**Worked problem: bit-line delay of an MRAM read, from current sensing to voltage sensing**

**Statement**

An MRAM cell of resistance Rb = 3000 Ω joins a source line to one end of a bit line. A voltage amplifier with a resistive input RL to ground sits at the other end. At t = 0 the source line steps from 0 to Vs = 0.1 V.

Data of the model:
- bit line, assumed: total resistance R = 1000 Ω and total capacitance C = 200 fF, both uniformly distributed
- amplifier, assumed: RL = 20000 Ω, no input capacitance
- cell: a fixed linear resistor, access path included
- source line: an ideal voltage source; bit line discharged before the step

Conventions:
- Position x runs from 0 (cell) to 1 (amplifier). Current i is positive towards the amplifier.
- Elmore delay T = ∫₀^∞ [1 − i(1,t)/i∞] dt, where i∞ is the final current. For RL > 0 the sensed voltage is RL·i(1,t), so voltage and current give the same T.
- Current-sensing limit: RL → 0. Voltage-sensing limit: RL → ∞.
- Crossover load RL*: the load whose delay lies midway between the two limits.

Find:
(a) T as a formula and as a number
(b) the two limits
(c) RL* and the side on which the amplifier lies
(d) the change of final sensed voltage when Rb rises by δR = 100 Ω, to first order in δR, for the given load and for RL*

**Solution**

**(a) Delay of the loaded line**

Line equations, with x dimensionless:

∂v/∂x = −R i
∂i/∂x = −C ∂v/∂t

Ends:

v(0,t) = Vs − Rb i(0,t)
v(1,t) = RL i(1,t)

Final state: no capacitor current, one current through the whole series path. With S = Rb + R + RL,

i∞ = Vs/S
v∞(x) = Vs [RL + R(1 − x)]/S

Define the missing areas

A(x) = ∫₀^∞ [v∞(x) − v(x,t)] dt
B(x) = ∫₀^∞ [i∞ − i(x,t)] dt

Then T = B(1)/i∞. Subtract the line equations from their final-state forms and integrate over time. The line starts at v = 0 and ends at v∞, so

A′(x) = −R B(x)
B′(x) = C v∞(x)
A(0) = −Rb B(0)
A(1) = RL B(1)

Integrate the first equation over the line and insert the end conditions:

RL B(1) + Rb B(0) = −R ∫₀¹ B(x) dx

The second equation gives

B(0) = B(1) − C ∫₀¹ v∞(x) dx
∫₀¹ B(x) dx = B(1) − C ∫₀¹ x v∞(x) dx

Insert both and collect B(1):

S B(1) = C ∫₀¹ (Rb + R x) v∞(x) dx

Divide by S i∞ = Vs:

T = (C/S) ∫₀¹ (Rb + R x)[RL + R(1 − x)] dx

Each element of capacitance is weighted by the resistance on its cell side times the resistance on its amplifier side, divided by the total. The integral gives

**T = C [Rb RL + R(Rb + RL)/2 + R²/6] / (Rb + R + RL)**

Units: F·Ω²/Ω = F·Ω = s.

Check by Laplace transform. Put θ² = sRC. Solving the line from the amplifier end gives Vs(s) = D(s) I(s), where I(s) is the amplifier current and

D = (Rb + RL) cosh θ + R (sinh θ)/θ + (Rb RL/R) θ sinh θ

To first order in s,

D = S + sC [Rb RL + R(Rb + RL)/2 + R²/6]

The normalised transfer function S/D therefore starts as 1 − sT, with the same T.

Numbers:

Rb RL = 6.00 × 10⁷ Ω²
R(Rb + RL)/2 = 1.15 × 10⁷ Ω²
R²/6 = 1.67 × 10⁵ Ω²
S = 24000 Ω

T = 200 fF × 7.17 × 10⁷ Ω² / 24000 Ω = **597 ps**

**(b) Limits**

Voltage sensing, RL → ∞. Terms proportional to RL remain:

T∞ = C(Rb + R/2) = 200 fF × 3500 Ω = **700 ps**

Current sensing, RL → 0:

T₀ = C [R Rb/2 + R²/6]/(Rb + R)
= 200 fF × 1.67 × 10⁶ Ω² / 4000 Ω = **83.3 ps**

A current-source cell read into a short is a further limit: RL = 0 first, then Rb → ∞ with Vs/Rb held fixed. It gives

T = RC/2 = 100 ps

The finite cell resistance makes T₀ smaller than this by

RC/2 − T₀ = C R²/[3(Rb + R)] = 16.7 ps

**(c) Crossover**

Subtract the limits:

T∞ − T₀ = C [Rb² + Rb R + R²/3]/(Rb + R)

This is positive: for the same cell and line, the open end is slower than the short. The full formula rearranges to

T = T₀ + f (T∞ − T₀)
f = RL/(Rb + R + RL)

The fraction f rises steadily from 0 to 1 as RL grows, so T rises steadily from T₀ to T∞. The midpoint f = 1/2 requires

**RL* = Rb + R = 4000 Ω**

T* = (T₀ + T∞)/2 = **392 ps**

C cancels from RL*. The crossover load equals the resistance seen from the amplifier back to the source line.

For the given amplifier,

f = 20000 Ω / 24000 Ω = 0.833

This exceeds 1/2: the amplifier lies on the voltage-sensing side.

The delay T of the loaded line is compared with its limits T₀ and T∞ as RL varies, with Rb = 3000 Ω, R = 1000 Ω and C = 200 fF held fixed. The curve starts close to T₀ at small loads and approaches T∞ at large ones. The vertical lines mark RL*, where T is midway between the limits, and the given amplifier, where T is closer to T∞.

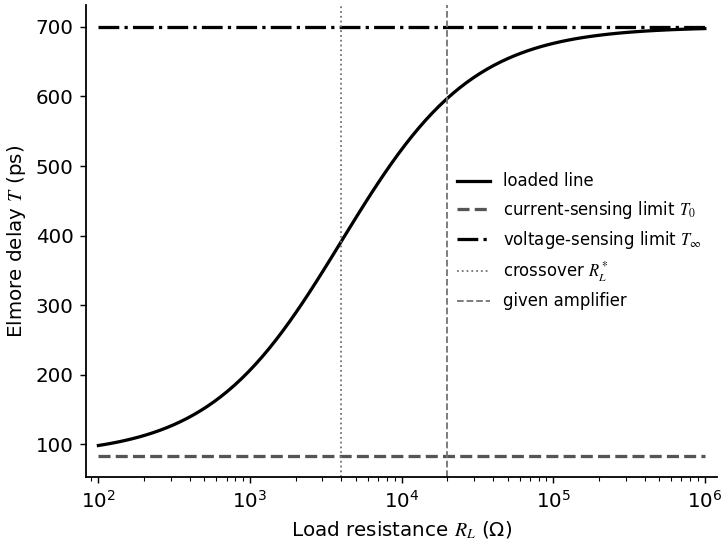

**(d) Signal at the amplifier**

Final sensed voltage:

V = Vs RL/S

Its first-order change with cell resistance:

δV = −Vs RL δR/S²

The minus sign means that a higher cell resistance lowers the sensed voltage.

Given load:

|δV| = 0.1 V × 20000 Ω × 100 Ω / (24000 Ω)² = **0.347 mV**

Crossover load, where S = 2(Rb + R):

|δV| = Vs δR/[4(Rb + R)] = 0.1 V × 100 Ω / (4 × 4000 Ω) = **0.625 mV**

To find the best load, differentiate the load factor:

d(RL/S²)/dRL = (Rb + R − RL)/S³

The derivative is positive below RL* and negative above it. The crossover load therefore also gives the largest |δV| at fixed Vs, Rb, R and δR. In the open limit RL/S² → 0: the sensed voltage tends to Vs whatever the cell resistance, and the signal vanishes.

**Result for the model**

| Load | RL (Ω) | T (ps) | \|δV\| (mV) |
|---|---|---|---|
| Short | 0 | 83.3 | 0 |
| Crossover | 4000 | 392 | 0.625 |
| Given amplifier | 20000 | 597 | 0.347 |
| Open | ∞ | 700 | 0 |

The short gives no voltage signal. Lowering the amplifier's input resistance from the given value to RL* shortens the delay by 206 ps and multiplies the voltage signal by 1.80.